The breakdown voltage of a silicon junction rises with temperature if the mechanism is avalanche and falls if it is band-to-band tunnelling. The fall is often credited to the narrowing gap alone. Silicon's gap is indirect, however, so a tunnelling electron also needs a phonon to supply crystal momentum. The example separates the two influences in model junctions doped for avalanche (top) and tunnelling (bottom): one is set to its 200 K or 400 K value while the other stays at 300 K.

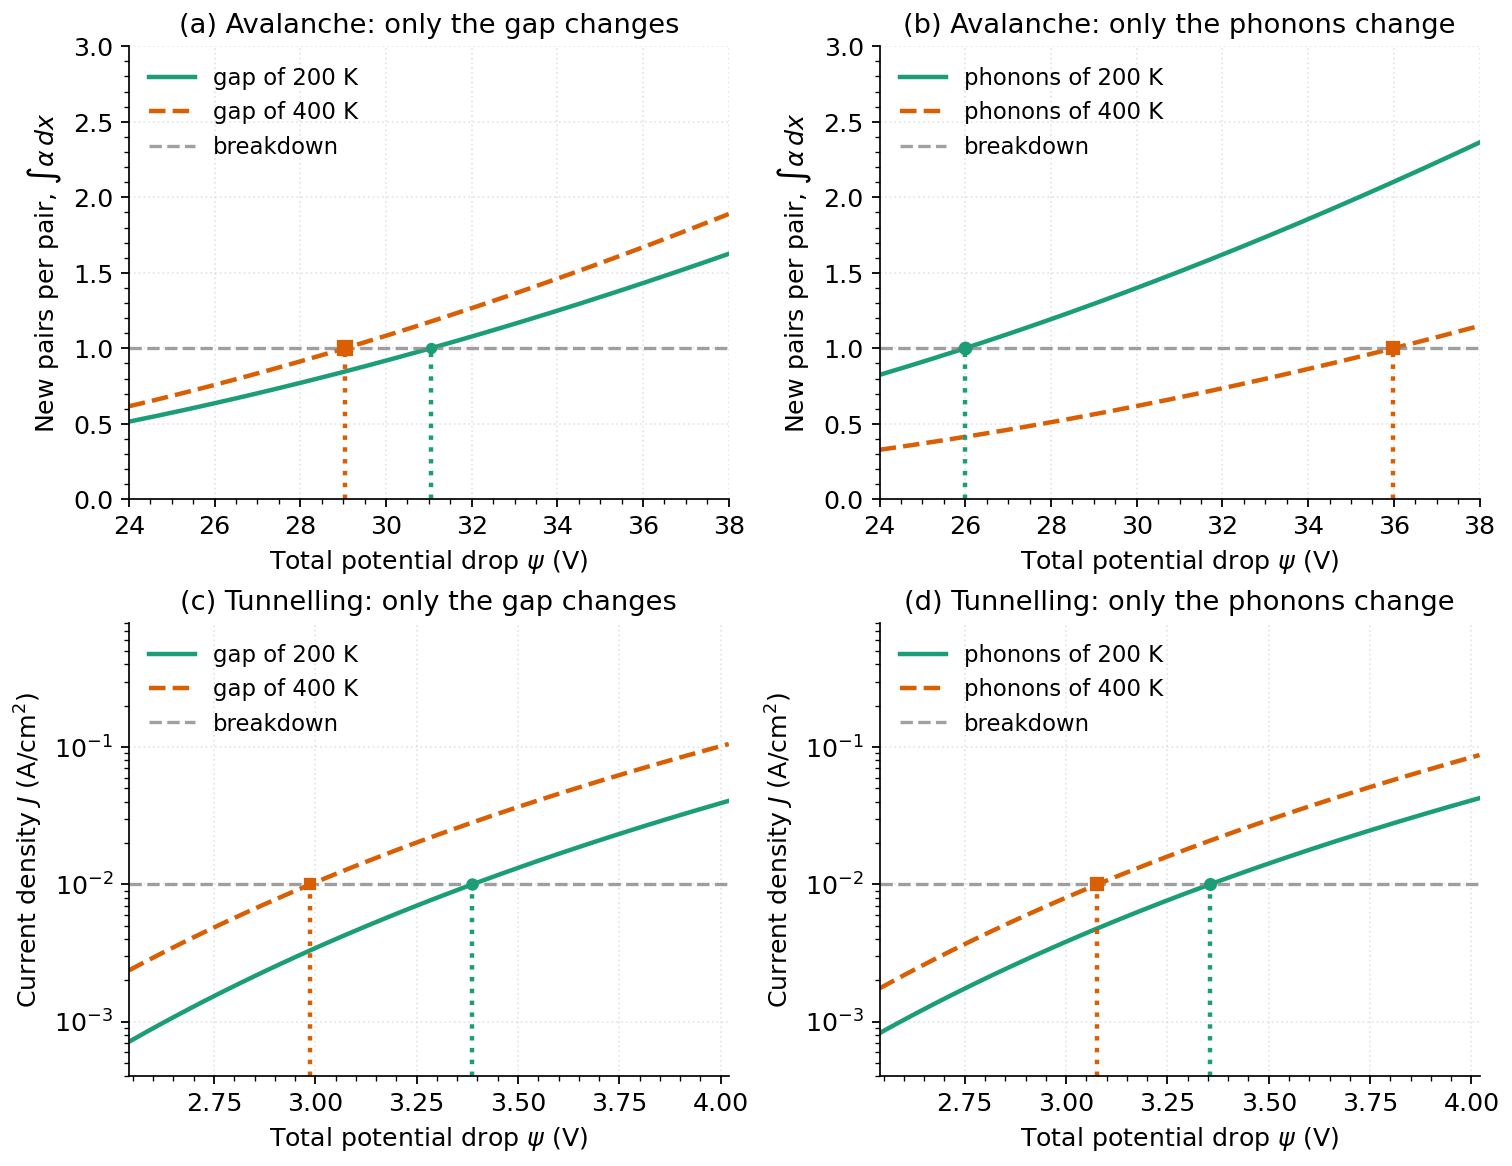

In (d) the gap is fixed, yet the orange marker still lies to the left of the teal one. The distance between them is about 70% of that in (c), where the gap shift is 0.40 V. Phonon supply is thus a substantial part of the tunnelling coefficient. The exact share depends on the single 19 meV phonon assumed.

Gap narrowing does not distinguish the mechanisms: it lowers the required potential drop in both (a) and (c). The opposite signs come from the phonons, which assist tunnelling but interrupt carriers gaining energy for ionisation. In the avalanche junction their shift is about five times the opposing gap shift, although the lucky-electron model used here overstates the net rise.